Dear colleague,

In a flat (100) film of thickness $t$, the conduction valleys form two ladders of subbands, and the lowest levels of these ladders differ by
\begin{equation}
\Delta=\frac{\pi^2\hbar^2}{2t^2}\left(\frac{1}{m_t}-\frac{1}{m_l}\right).
\label{eq:claim}
\end{equation}
Here $m_l$ and $m_t$ are the longitudinal and transverse effective masses of a valley. I derive this below for a model of your silicon nanosheet, and then work out what the splitting does to the thermal population.

\textbf{Premises.} Let $x,y,z$ be the cube axes of the crystal, with $z$ along the film normal. The model rests on four assumptions.
\begin{enumerate}
\item The bulk conduction band has six equivalent minima at distinct wavevectors, one on each of the half-axes $\pm x,\pm y,\pm z$. Near each minimum the energy is quadratic, with mass $m_l$ along the valley axis and $m_t$ across it, and $m_l>m_t$.
\item Each valley has its own envelope function $F$, which obeys the effective-mass equation of that valley. Coupling between valleys is left out.
\item The potential is constant for $0<z<t$, and the envelope vanishes at $z=0$ and $z=t$ (hard walls).
\item The sheet is extended in $x$ and $y$, with periodic boundary conditions over a large area $A$.
\end{enumerate}
Energies are measured from the bulk conduction-band minimum, and wavevectors from the minimum of the valley in question.

\textbf{Step 1: the mass along the normal.} Let the unit vector $\mathbf a$ point along the valley axis. The part of $\mathbf k$ along $\mathbf a$ carries the mass $m_l$, and the remainder carries $m_t$:
\begin{equation}
E(\mathbf k)=\frac{\hbar^2}{2}\left[\frac{(\mathbf a\cdot\mathbf k)^2}{m_l}+\frac{k^2-(\mathbf a\cdot\mathbf k)^2}{m_t}\right].
\end{equation}
Collecting the coefficients of $k_ik_j$ gives the inverse-mass tensor:
\begin{equation}
E(\mathbf k)=\frac{\hbar^2}{2}\sum_{ij}w_{ij}k_ik_j,\qquad
w_{ij}=\frac{\delta_{ij}}{m_t}+\left(\frac{1}{m_l}-\frac{1}{m_t}\right)a_ia_j .
\label{eq:tensor}
\end{equation}
Each $\mathbf a$ has a single non-zero component, equal to $+1$ or $-1$. The product $a_ia_j$ therefore vanishes for $i\neq j$, and the tensor is diagonal in the film axes. Write its diagonal elements as $1/m_x$, $1/m_y$ and $1/m_z$. Two cases follow.
\begin{itemize}
\item For the two valleys on $\pm z$, $a_z^2=1$, so $m_z=m_l$ and $m_x=m_y=m_t$.
\item For the four valleys on $\pm x$ and $\pm y$, $a_z=0$, so $m_z=m_t$. One in-plane mass is $m_l$ and the other is $m_t$.
\end{itemize}

\textbf{Step 2: separation.} Replacing $\mathbf k$ by $-i\nabla$ in the diagonal form of (\ref{eq:tensor}) gives the envelope equation inside the film:
\begin{equation}
-\frac{\hbar^2}{2}\left(\frac{1}{m_x}\frac{\partial^2}{\partial x^2}+\frac{1}{m_y}\frac{\partial^2}{\partial y^2}+\frac{1}{m_z}\frac{\partial^2}{\partial z^2}\right)F=E\,F .
\end{equation}
Neither the operator nor the boundary conditions change under a translation in the plane. The solutions can therefore be chosen as plane waves in $x$ and $y$:
\begin{equation}
F(x,y,z)=\frac{1}{\sqrt A}\,e^{i(k_xx+k_yy)}\,\zeta(z).
\end{equation}
Insertion turns the two in-plane derivatives into numbers, and the energy splits into two parts:
\begin{equation}
E=\varepsilon+\frac{\hbar^2k_x^2}{2m_x}+\frac{\hbar^2k_y^2}{2m_y},\qquad
-\frac{\hbar^2}{2m_z}\,\zeta''=\varepsilon\,\zeta,\qquad \zeta(0)=\zeta(t)=0 .
\label{eq:zeta}
\end{equation}
The subband minimum lies at $k_x=k_y=0$ and has the energy $\varepsilon$.

\textbf{Step 3: the allowed levels.} First, the sign of $\varepsilon$. Multiply the equation for $\zeta$ by $\zeta^*$, integrate over the film, and integrate by parts. The boundary terms vanish because $\zeta$ vanishes at both walls, which leaves
\begin{equation}
\varepsilon\int_0^t|\zeta|^2\,dz=\frac{\hbar^2}{2m_z}\int_0^t|\zeta'|^2\,dz .
\end{equation}
The right side is positive: if $\zeta'$ vanished throughout, $\zeta$ would be constant, and the walls would make that constant zero. Hence $\varepsilon>0$, and we may define a real $q>0$ by $\varepsilon=\hbar^2q^2/(2m_z)$.

The equation is now $\zeta''=-q^2\zeta$, with the general solution $\zeta=C\sin qz+D\cos qz$. The wall at $z=0$ requires $D=0$. The wall at $z=t$ then requires $C\sin qt=0$, and $C\neq0$ because $\zeta$ is not identically zero. So $qt=n\pi$ with $n=1,2,3,\dots$, and
\begin{equation}
\zeta_n(z)=\sqrt{\frac{2}{t}}\,\sin\frac{n\pi z}{t},\qquad
E_n=\frac{\pi^2\hbar^2n^2}{2m_zt^2}.
\label{eq:levels}
\end{equation}
The prefactor follows from $\int_0^t\sin^2(n\pi z/t)\,dz=t/2$.

\textbf{Step 4: two ladders.} Inserting the normal masses of Step 1 into (\ref{eq:levels}) gives
\begin{equation}
E_n^{(2)}=\frac{\pi^2\hbar^2n^2}{2m_lt^2},\qquad
E_n^{(4)}=\frac{\pi^2\hbar^2n^2}{2m_tt^2},
\label{eq:ladders}
\end{equation}
where the superscript counts the valleys. Subtracting the levels with $n=1$ yields (\ref{eq:claim}):
\begin{equation}
\Delta=E_1^{(4)}-E_1^{(2)}=\frac{\pi^2\hbar^2}{2t^2}\left(\frac{1}{m_t}-\frac{1}{m_l}\right)>0 .
\end{equation}
The sign follows from $m_l>m_t$: the twofold ladder starts lower because its mass along the normal is larger. Halving the thickness multiplies the splitting by four.

The splitting $\Delta$ need not be the distance from the ground subband to the next one. The second twofold level lies below the first fourfold level when $4/m_l<1/m_t$, that is, when
\begin{equation}
m_l>4m_t .
\label{eq:order}
\end{equation}
In that case the first excited subband belongs to the twofold ladder, at a distance $3\pi^2\hbar^2/(2m_lt^2)$ from the ground subband.

\textbf{Step 5: thermal population.} Now add two premises: the electrons are in equilibrium with one chemical potential $\mu$, and they are dilute enough for Boltzmann occupation. Counting two spins, a subband with minimum $E_n$ in one valley holds, per unit area,
\begin{equation}
N=2\int\!\!\int\frac{dk_x\,dk_y}{(2\pi)^2}\,
\exp\left[\frac{\mu-E_n}{k_BT}-\frac{\hbar^2}{2k_BT}\left(\frac{k_x^2}{m_x}+\frac{k_y^2}{m_y}\right)\right]
=\frac{\sqrt{m_xm_y}\,k_BT}{\pi\hbar^2}\,e^{(\mu-E_n)/k_BT}.
\end{equation}
The two Gaussian integrals contribute $\sqrt{2\pi m_xk_BT}/\hbar$ and $\sqrt{2\pi m_yk_BT}/\hbar$. The factor $\sqrt{m_xm_y}$ equals $m_t$ in the twofold valleys and $\sqrt{m_lm_t}$ in the fourfold valleys. Let $N_1^{(2)}$ and $N_1^{(4)}$ be the populations of the two $n=1$ levels, each summed over its valleys. Their ratio is
\begin{equation}
\frac{N_1^{(4)}}{N_1^{(2)}}=\frac{4\sqrt{m_lm_t}}{2m_t}\,e^{-\Delta/k_BT}
=2\sqrt{\frac{m_l}{m_t}}\;e^{-\Delta/k_BT}.
\label{eq:ratio}
\end{equation}
The chemical potential has cancelled. The splitting equals $k_BT$ at the thickness
\begin{equation}
t_T=\pi\hbar\,\sqrt{\frac{1}{2k_BT}\left(\frac{1}{m_t}-\frac{1}{m_l}\right)},
\label{eq:tT}
\end{equation}
which follows from setting $\Delta=k_BT$ in (\ref{eq:claim}) and solving for $t$. In thinner films the splitting exceeds $k_BT$.

\textbf{Your nanosheet in numbers.} Take $t=5$~nm and $T=300$~K, with the assumed masses $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$, where $m_e$ is the free-electron mass. The energies below are therefore those of the model. Equation (\ref{eq:ladders}) gives these levels:
\begin{center}
\begin{tabular}{lcc}
Level & Twofold ladder (meV) & Fourfold ladder (meV)\\
\hline
$n=1$ & 16.7 & 75.2\\
$n=2$ & 66.8 & 301
\end{tabular}
\end{center}
The splitting of the lowest levels is $\Delta=$ 58.5~meV, compared with $k_BT=$ 25.9~meV. The assumed masses satisfy (\ref{eq:order}), so the second twofold level lies below the first fourfold level, as the table shows.

From (\ref{eq:tT}), $t_T=$ 7.52~nm, so your sheet is on the thin side of this mark. The Boltzmann factor $e^{-\Delta/k_BT}$ is 0.104, and the prefactor in (\ref{eq:ratio}) is 4.24. Together they give $N_1^{(4)}/N_1^{(2)}=$ 0.442: the larger valley count and in-plane mass of the fourfold level offset part of the suppression that the splitting causes.

The plot below shows the ratio (\ref{eq:ratio}) against the film thickness, with the temperature held at 300~K and the masses at $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$. The ratio rises with thickness towards the prefactor $2\sqrt{m_l/m_t}$ and passes 1 at $t=$ 6.26~nm. Your sheet is thinner than this, so its lowest twofold level holds more electrons than its lowest fourfold level; in thicker films the order is reversed.

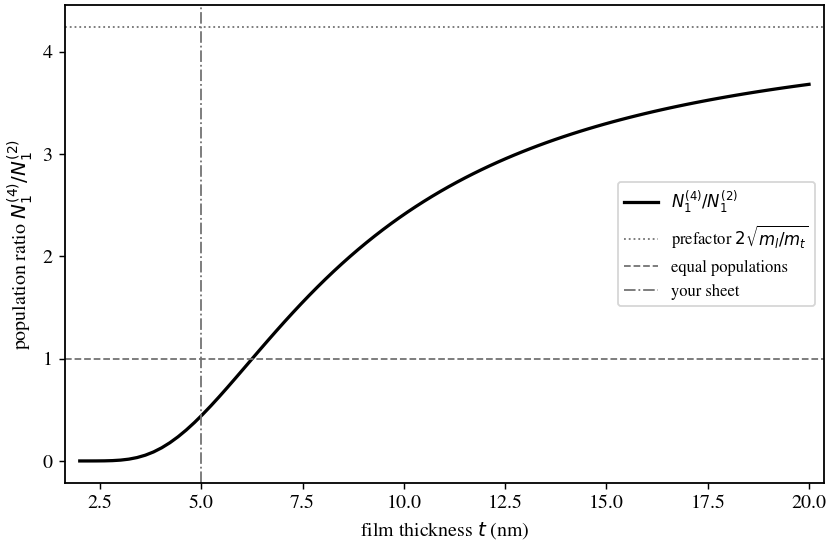

